# Appendix A. Nucleation rate and denuded margins between absorbing steps

## A.1 Conventions and premises

A vicinal surface is a staircase of terraces separated by parallel steps one atom high. Its adsorption sites are taken to form a square lattice of spacing $a$. In *lattice units*, lengths are measured in units of $a$ and densities are numbers per site, while time keeps its ordinary unit. A terrace of physical width $\ell$ then has the width $L=\ell/a$.

The flux $F$ is the number of atoms deposited per site and unit time, that is, monolayers (ML) per unit time, and $\theta=Ft$ is the deposited coverage. The rate at which an adatom hops to a given one of its four neighbouring sites is $D$. Both $F$ and $D$ are inverse times, so $F/D$ is a pure number.

The coordinate $x$ runs across the terrace and is attached to the steps. The foot of the ascending step lies at $x=0$ and the edge of the descending step at $x=L$, so growth moves both steps in the direction of increasing $x$. The ensemble-averaged densities of adatoms and islands are $n(x,t)$ and $N(x,t)$. They are taken to be uniform along the steps.

The derivation rests on six premises.

1. **Regular step train.** The steps are straight and equidistant and advance with a common velocity $v$. The width satisfies $L\gg1$, and the densities are treated as continuous functions of $x$.
2. **Deposition and diffusion.** The flux is uniform and constant, and the temperature is constant. Adatoms hop independently and do not desorb.
3. **Absorbing edges.** An adatom that reaches a step from either side is incorporated without an additional barrier and is not released again. Hence $n=0$ at $x=0$ and at $x=L$.
4. **Critical size $i=1$.** The critical size is the number of atoms in the largest cluster that is not stable. For $i=1$ a dimer is already a stable nucleus. Dimers form at the mean-field rate per site
$$\omega=\sigma_1Dn^2, \tag{A1}$$
with a constant capture number $\sigma_1$. By convention $\omega$ counts dimers, so nucleation removes adatoms at the rate $2\omega$. The factors for the relative motion of two adatoms and for the counting of pairs are contained in $\sigma_1$.
5. **Point islands.** Every island, from the dimer upward, is an immobile point that captures adatoms at the rate $\sigma_sDn$, with a constant capture number $\sigma_s$. It merges with the ascending step when that step reaches it.
6. **Weak perturbation.** Step motion, dimer formation and capture by islands are small perturbations of the adatom profile set by deposition and diffusion. Section A.7 turns this premise into conditions on $F/D$ and $L$.

The quantity sought is the number $\mathcal N$ of nuclei formed per unit step length and per deposited monolayer. There is one terrace for each step, and a monolayer takes the time $1/F$. If $J$ is the nucleation rate per unit step length, then

$$J=\int_0^L\omega\,dx,\qquad \mathcal N=\frac JF. \tag{A2}$$

## A.2 Balance equations

Number the rows of sites parallel to the steps by $j$. Hops within a row leave its density unchanged. A site in row $j$ gains adatoms from the adjacent rows at the rate $D(n_{j+1}+n_{j-1})$ and loses them to those rows at the rate $2Dn_j$. The net gain $D(n_{j+1}-2n_j+n_{j-1})$ becomes $D\,\partial_x^2n$ in the continuum limit, so $D$ is the diffusion coefficient in lattice units.

In the frame of the steps the sites drift with the velocity $-v$. They carry the currents $-vn$ and $-vN$, whose negative divergences are $v\,\partial_xn$ and $v\,\partial_xN$. Adding deposition, nucleation and capture gives

$$\partial_tn=D\,\partial_x^2n+v\,\partial_xn+F-2\sigma_1Dn^2-\sigma_sDnN, \tag{A3}$$

$$\partial_tN=v\,\partial_xN+\sigma_1Dn^2. \tag{A4}$$

The advancing edge at $x=L$ creates fresh surface that carries no islands, so the boundary condition for (A4) is $N(L,t)=0$.

Conservation of atoms fixes $v$. A terrace receives $FL$ atoms per unit step length and unit time. In a state that is stationary in the moving frame, the number of atoms stored in adatoms and islands is constant. Atoms therefore pass into the steps at the rate $FL$, either singly or as parts of islands. One atom per unit length advances a step by one lattice spacing, so

$$v=FL. \tag{A5}$$

To compare the terms of the stationary equations, introduce

$$u=\frac xL,\qquad n=\frac{FL^2}{2D}\,\varphi(u),\qquad N=\frac{\sigma_1FL^4}{120D}\,g(u). \tag{A6}$$

The numerical factor in the last definition will make $g(0)=1$ at leading order. Insert (A5) and (A6) into (A3) and (A4), set the time derivatives to zero, and multiply the first equation by $2/F$. With primes for derivatives with respect to $u$, the result is

$$\varphi''+2=-p\,\varphi'+q\,\varphi^2+r\,\varphi g,\qquad g'=-30\,\varphi^2, \tag{A7}$$

with $\varphi(0)=\varphi(1)=g(1)=0$. The three parameters are

$$p=\frac{FL^2}{D},\qquad q=\frac{\sigma_1FL^4}{D},\qquad r=\frac{\sigma_1\sigma_sFL^6}{120D}. \tag{A8}$$

They measure, in this order, the drift of the adatoms relative to the steps, their loss to dimers and their loss to existing islands. By premise 6, the leading order is obtained by setting the right-hand side of the equation for $\varphi$ to zero. Quantities at this order carry the subscript 0.

## A.3 The adatom profile

Integrating $\varphi_0''=-2$ twice gives $\varphi_0=-u^2+c_1u+c_2$. The condition at $u=0$ requires $c_2=0$, and the condition at $u=1$ then requires $c_1=1$. Thus

$$\varphi_0=u(1-u),\qquad n_0(x)=\frac{F}{2D}\,x(L-x). \tag{A9}$$

The density is largest at the centre of the terrace, where $n_{\max}=FL^2/(8D)$. The diffusion currents into the two edges are $D\,\partial_xn_0=FL/2$ at $x=0$ and $-D\,\partial_xn_0=FL/2$ at $x=L$. Each step is fed by two terraces and receives $FL$ in all, in agreement with (A5).

The time needed to establish this profile follows from (A3) at the same order, $\partial_tn=D\,\partial_x^2n+F$. The difference $n-n_0$ obeys the diffusion equation without a source and vanishes at both edges. It is therefore a sum of modes $\sin(m\pi x/L)$ that decay at the rates $m^2\pi^2D/L^2$. Two integrations by parts give the sine coefficients of $n_0$:

$$\frac2L\int_0^Ln_0\sin\frac{m\pi x}{L}\,dx=\frac{2FL^2}{\pi^3m^3D}\left[1-(-1)^m\right].$$

For a terrace that is empty at $t=0$ it follows that

$$n(x,t)=n_0(x)-\frac{4FL^2}{\pi^3D}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2t/\tau}}{m^3}\sin\frac{m\pi x}{L},\qquad \tau=\frac{L^2}{\pi^2D}. \tag{A10}$$

The coverage deposited during the relaxation time is $F\tau=p/\pi^2$. For $p\ll1$ the parabola (A9) is thus established within a small fraction of a monolayer, and it is used from here on.

## A.4 Nucleation profile and number of nuclei

Substituting (A9) into (A1) gives the nucleation profile

$$\boxed{\;\omega_0(x)=\frac{\sigma_1F^2}{4D}\,\bigl[x(L-x)\bigr]^2\;} \tag{A11}$$

It is symmetric about the centre of the terrace, where it reaches

$$\omega_{\max}=\frac{\sigma_1F^2L^4}{64D}. \tag{A12}$$

The adatom density vanishes linearly at a step. A nucleus needs two adatoms, so the nucleation rate vanishes quadratically there.

The integral across the terrace is elementary:

$$\int_0^Lx^2(L-x)^2\,dx=\int_0^L\left(L^2x^2-2Lx^3+x^4\right)dx=L^5\left(\frac13-\frac12+\frac15\right)=\frac{L^5}{30}.$$

With (A2) this yields the nucleation rate per unit step length and the number of nuclei per unit step length and monolayer:

$$\boxed{\;J_0=\frac{\sigma_1F^2L^5}{120D},\qquad \mathcal N_0=\frac{\sigma_1}{120}\,\frac FD\,L^5\;} \tag{A13}$$

Four powers of $L$ come from the square of the adatom density and the fifth from the width of the terrace. One of the two powers of $F$ in $J_0$ cancels against the time $1/F$ per monolayer. In physical units the number of nuclei per step length and monolayer is $\mathcal N_0/a=\sigma_1(F/D)\,\ell^5/(120\,a^6)$, and the number per area and monolayer is $\mathcal N_0/(a\ell)$.

The later steps need further integrals of the same kind. By Euler's beta integral,

$$B_k=\int_0^1\varphi_0^k\,du=\frac{(k!)^2}{(2k+1)!},\qquad B_1=\frac16,\quad B_2=\frac1{30},\quad B_3=\frac1{140},\quad B_4=\frac1{630}. \tag{A14}$$

The ratio $B_2/B_1^2=6/5$ is the factor by which (A13) exceeds the result of inserting the terrace-averaged adatom density into (A1).

The effect of the continuum limit can be found by keeping the rows discrete, with absorbing rows at $j=0$ and $j=L$. The second difference of $j(L-j)$ is $-2$, so $n_j=Fj(L-j)/(2D)$ solves $D(n_{j+1}-2n_j+n_{j-1})+F=0$. The formulas for sums of squares, cubes and fourth powers give

$$\sum_{j=1}^{L-1}j^2(L-j)^2=\frac{L^5-L}{30}.$$

Replacing the integral by the lattice sum therefore multiplies (A13) by $1-L^{-4}$.

A dimensionless measure of nucleation is the number of nuclei formed per monolayer in a square piece of terrace of side $L$:

$$\Lambda=\mathcal N_0L=\frac{\sigma_1FL^6}{120D}. \tag{A15}$$

The nuclei formed during one monolayer have the mean spacing $1/\mathcal N_0=L/\Lambda$ along the step. For $\Lambda\ll1$ this spacing is much larger than the terrace width. We adopt $\Lambda=1$ as the convention for the boundary between step flow and growth with island nucleation. The leading-order formula places this boundary at the width $L_c$ for a given flux, or at the flux $F_c$ for a given width:

$$L_c=\left(\frac{120D}{\sigma_1F}\right)^{1/6},\qquad F_c=\frac{120D}{\sigma_1L^6}. \tag{A16}$$

## A.5 Denuded margins

Dividing (A11) by its integral gives the probability density $f(u)$ for the position at which a nucleus is born. A further integration gives the probability $P(u)$ that it is born between the ascending step and $u$:

$$f(u)=30\,u^2(1-u)^2,\qquad P(u)=10u^3-15u^4+6u^5. \tag{A17}$$

Neither function contains $F$, $D$ or $\sigma_1$. The symmetry $f(1-u)=f(u)$ implies $P(u)+P(1-u)=1$ and puts the mean birth position at $u=1/2$. Since $(u-\tfrac12)^2=\tfrac14-\varphi_0$, the variance is

$$\int_0^1\left(u-\tfrac12\right)^2f\,du=\frac14-30B_3=\frac1{28}.$$

The birth positions thus have the standard deviation $L/\sqrt{28}$ about the centre line.

The rate (A11) is positive at every interior point, so a margin has to be defined by a threshold. We define the *denuded margin* as the strip beside a step in which the nucleation rate is below a fraction $\varepsilon$ of its maximum, with $0<\varepsilon<1$. From (A11) and (A12), $\omega_0/\omega_{\max}=[4u(1-u)]^2$. The boundary of the margin therefore satisfies $4u(1-u)=\sqrt\varepsilon$, which is equivalent to $(1-2u)^2=1-\sqrt\varepsilon$. The root below $u=1/2$ gives the width

$$\boxed{\;w_\varepsilon=\frac L2\left(1-\sqrt{1-\sqrt\varepsilon}\,\right)\;} \tag{A18}$$

The other root marks a margin of equal width at the descending step. The two margins together receive the share $2P(w_\varepsilon/L)$ of all nuclei.

| Threshold $\varepsilon$ | Width of one margin, $w_\varepsilon/L$ | Share of the area in both margins (%) | Share of the nuclei in both margins (%) |
|---|---|---|---|
| 1/2 | 0.229 | 45.9 | 16.6 |
| 1/10 | 0.0865 | 17.3 | 1.13 |
| 1/100 | 0.0257 | 5.13 | 0.0325 |

For $\varepsilon\ll1$, expansion of the outer square root gives $w_\varepsilon\simeq L\sqrt\varepsilon/4$. Two narrow strips of width $w$ hold the share $2w/L$ of the area, but by (A17) they receive the share $20(w/L)^3$ of the nuclei, to lowest order in $w/L$.

At fixed $\varepsilon$ the margin is a fixed fraction of the terrace. Changing the flux or the hop rate rescales the profile (A11) without changing its shape. A margin can also be defined by a prescribed rate $\omega_*<\omega_{\max}$, which amounts to setting $\varepsilon=\omega_*/\omega_{\max}$ in (A18). For $\omega_*\ll\omega_{\max}$ this gives

$$w\simeq\frac{2}{FL}\sqrt{\frac{D\omega_*}{\sigma_1}}. \tag{A19}$$

A margin defined in this way narrows as the flux or the terrace width grows, because the slope $FL/(2D)$ of the adatom density at the step increases.

## A.6 Positions of the islands after their birth

The islands stay on their sites while the steps advance, so their distribution differs from that of the birth positions. With $\theta=Ft$, $v=FL$ and $\omega_0=(F\mathcal N_0/L)f(u)$, equation (A4) becomes

$$\partial_\theta N-\partial_uN=\frac{\mathcal N_0}{L}\,f(u).$$

Its characteristics are the lines of constant $u+\theta$. Let the terrace be free of islands at $\theta=0$, and let $\theta\gg p/\pi^2$ so that the transient (A10) is over. A site now at $u$ started at $u+\theta$ if $u+\theta\le1$. Otherwise it was created at the descending edge, $u=1$. Integrating the source along its path gives

$$N_0(u,\theta)=\frac{\mathcal N_0}{L}\Bigl[P\bigl(\min(u+\theta,1)\bigr)-P(u)\Bigr]. \tag{A20}$$

To first order in $\theta$ this is $(\mathcal N_0/L)\,\theta f(u)$. A deposit with $p/\pi^2\ll\theta\ll1$ therefore reproduces the nucleation profile, with a denuded margin at each step.

For $\theta\ge1$ the distribution is stationary. The prefactor $\mathcal N_0/L$ is the scale of $N$ chosen in (A6), so

$$g_0(u)=1-P(u)=P(1-u). \tag{A21}$$

This function solves $g_0'=-30\varphi_0^2$ with $g_0(1)=0$ and $g_0(0)=1$. It vanishes as $10(1-u)^3$ at the descending edge and is largest at the ascending step, which runs into the islands born ahead of it. In the stationary state the nucleation rate thus has two denuded margins, whereas the island density has one.

The maximum of the island density moves from near the centre of the terrace to the ascending step at $u=0$ as the deposit grows, so the margin there fills in while the one at the descending step survives. The figure shows (A20) in units of $\mathcal N_0/L$ for the coverages $\theta=1/8$, $1/4$ and $1/2$, together with the stationary profile $g_0$ reached at $\theta=1$. Each curve already coincides with $g_0$ for $u\ge1-\theta$, on the surface created since deposition began.

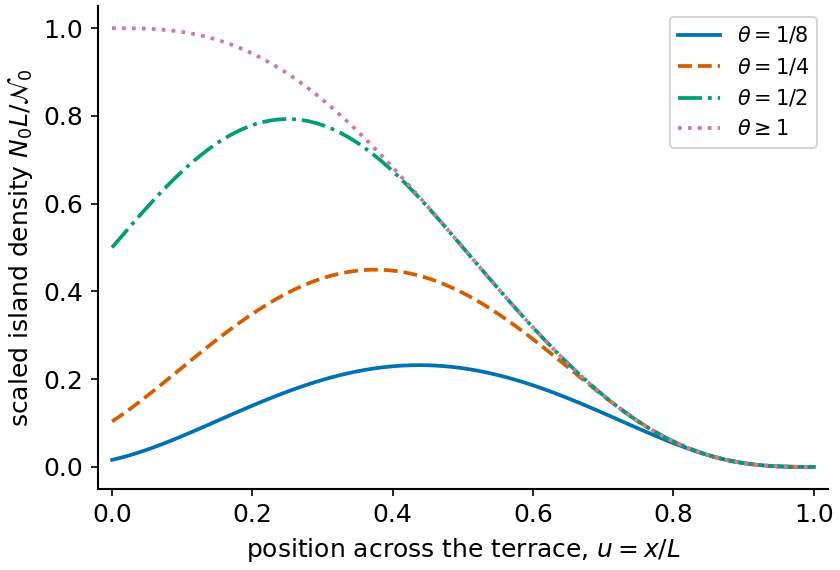

From $g_0(u)+g_0(1-u)=1$ it follows, for any function $G$ symmetric about $u=1/2$, that

$$\int_0^1G\,g_0\,du=\frac12\int_0^1G\,du. \tag{A22}$$

The choice $G=1$ shows that $\mathcal N_0/2$ islands are present per unit step length. This equals the birth rate $J_0$ times the mean lifetime $1/(2F)$, which is the time the step needs to cover half a terrace.

## A.7 Corrections and range of validity

The two loss terms in (A3) equal $(F/2)\,q\varphi^2$ and $(F/2)\,r\varphi g$. Integrate them across the terrace with the leading-order profiles and divide by the supply $FL$. The share of the deposited atoms that forms dimers is then $qB_2/2=q/60$. By (A22), the share captured by existing islands is $rB_1/4=r/24$.

To find the effect on the number of nuclei, write $\varphi=\varphi_0+\Delta$. By (A7),

$$\Delta''=S,\qquad S=-p\,\varphi'+q\,\varphi^2+r\,\varphi g,\qquad \Delta(0)=\Delta(1)=0.$$

Equations (A1), (A2) and (A6) give

$$\frac{\mathcal N}{\mathcal N_0}=30\int_0^1\varphi^2\,du=1+60\int_0^1\varphi_0\Delta\,du+30\int_0^1\Delta^2\,du.$$

The term linear in $\Delta$ can be evaluated without solving for $\Delta$. Introduce

$$\psi=\frac{u-2u^3+u^4}{12}=\frac{\varphi_0(1+\varphi_0)}{12}.$$

This function is symmetric about $u=1/2$, is non-negative on the terrace, vanishes at both edges and satisfies $\psi''=-\varphi_0$. Two integrations by parts, whose boundary terms vanish, give $\int\varphi_0\Delta\,du=-\int\psi\Delta''\,du$. Hence

$$\frac{\mathcal N}{\mathcal N_0}=1-60\int_0^1\psi S\,du+30\int_0^1\Delta^2\,du. \tag{A23}$$

To first order in $p$, $q$ and $r$, the last integral drops out and $S$ is evaluated with $\varphi_0$ and $g_0$. The drift term contributes nothing, because $\psi$ is symmetric and $\varphi_0'=1-2u$ is antisymmetric about the centre. The other two terms follow from (A14) and (A22):

$$60\int_0^1\psi\varphi_0^2\,du=5(B_3+B_4)=\frac{11}{252},\qquad 60\int_0^1\psi\varphi_0g_0\,du=\frac52(B_2+B_3)=\frac{17}{168}.$$

The first-order result is

$$\mathcal N\simeq\mathcal N_0\left(1-\frac{11}{252}\,q-\frac{17}{168}\,r\right). \tag{A24}$$

If the drift term is dropped from the adatom equation ($p=0$), the same expression is a lower bound for any solution with $\varphi\ge0$. In that case $g=30\int_u^1\varphi^2\,du'$ is non-negative, and so is $S$. The function $\Delta$ is then convex and vanishes at both ends, so $\Delta\le0$. It follows that $\varphi\le\varphi_0$, $g\le g_0$ and $\mathcal N\le\mathcal N_0$. These inequalities also give $S\le q\varphi_0^2+r\varphi_0g_0$. Since $\psi\ge0$ and the last term of (A23) is non-negative,

$$1-\frac{11}{252}\,q-\frac{17}{168}\,r\;\le\;\frac{\mathcal N}{\mathcal N_0}\;\le\;1\qquad(p=0). \tag{A25}$$

The result (A13) therefore holds under premises 1 to 5 when

$$p\ll1,\qquad \frac{11}{252}\,q+\frac{17}{168}\,r\ll1. \tag{A26}$$

By (A8), the ratio of the island correction to the dimer correction is $17\sigma_sL^2/880$. When this ratio is large, capture by islands sets the limit. Because $r=\sigma_s\Lambda$, that limit is governed by the same parameter $\Lambda$ that defines the boundary of step flow.

## A.8 Illustration: a model of vicinal Cu(001)

Copper is face-centred cubic, so its (001) face is a square lattice. Take terraces of width $\ell$ = 20 nm at $T$ = 300 K under a flux $F$ = 10⁻⁴ ML/s. The model assumes premises 1 to 5 and the Arrhenius hop rate

$$D=\nu\,e^{-E_d/k_BT},\qquad \nu=\frac{k_B\Theta_D}{h},$$

where $k_B$ is Boltzmann's constant and $h$ is Planck's constant. Setting the attempt frequency $\nu$ equal to the Debye frequency is an assumption of the model. The Debye temperature of copper is $\Theta_D$ = 343 K (compiled value, listed by Wikipedia).

The other assumed parameters are the site spacing $a$ = 0.25 nm, the hop barrier $E_d$ = 0.4 eV, and the capture numbers $\sigma_1$ = 2 and $\sigma_s$ = 2. The results below rest on these assumptions and belong to the model, not to copper itself.

| Quantity | Formula | Value |
|---|---|---|
| Terrace width in lattice units | $L=\ell/a$ | 80 |
| Attempt frequency | $\nu$ | 7.15 × 10¹² s$^{-1}$ |
| Hop rate | $D$ | 1.36 × 10⁶ s$^{-1}$ |
| Ratio of flux to hop rate | $F/D$ | 7.34 × 10⁻¹¹ |
| Step velocity | $F\ell$ | 0.00200 nm/s |
| Relaxation time | $L^2/(\pi^2D)$ | 4.76 × 10⁻⁴ s |
| Peak adatom density | $FL^2/(8D)$ | 5.87 × 10⁻⁸ per site |
| Peak nucleation rate | $\sigma_1F^2L^4/(64D)$ | 9.39 × 10⁻⁹ s$^{-1}$ per site |
| Drift parameter | $p$ | 4.70 × 10⁻⁷ |
| Dimer parameter | $q$ | 0.00601 |
| Island parameter | $r$ | 0.641 |

Equation (A13) gives $\mathcal N_0$ = 0.00401 nuclei per lattice spacing of step and per monolayer. This is 0.0160 nuclei per nanometre of step, or 8.02 × 10¹⁰ nuclei per cm², for each monolayer. The nuclei of one monolayer lie on average 62.4 nm apart along the step, which is more than the terrace width.

Correspondingly $\Lambda$ = 0.321, and the model lies on the step-flow side of the boundary (A16). That boundary is reached at a terrace width of 24.2 nm for the given flux, or at a flux of 3.12 × 10⁻⁴ ML/s for the given width.

The conditions (A26) are met. The drift parameter is far below unity, dimer formation lowers $\mathcal N$ by 0.026 % at first order, and capture by islands lowers it by 6.5 %. To lowest order the islands capture 2.7 % of the deposited atoms. With the drift term dropped, (A25) places the stationary solution of the nonlinear equations between 0.0150 and 0.0160 nuclei per nanometre of step and per monolayer.

At leading order the birth positions have a standard deviation of 3.78 nm about the centre line. The nucleation rate is below half its maximum within 4.59 nm of each step, and below a tenth of its maximum within 1.73 nm. These two narrower margins cover 17.3 % of the terrace and receive 1.13 % of the nuclei.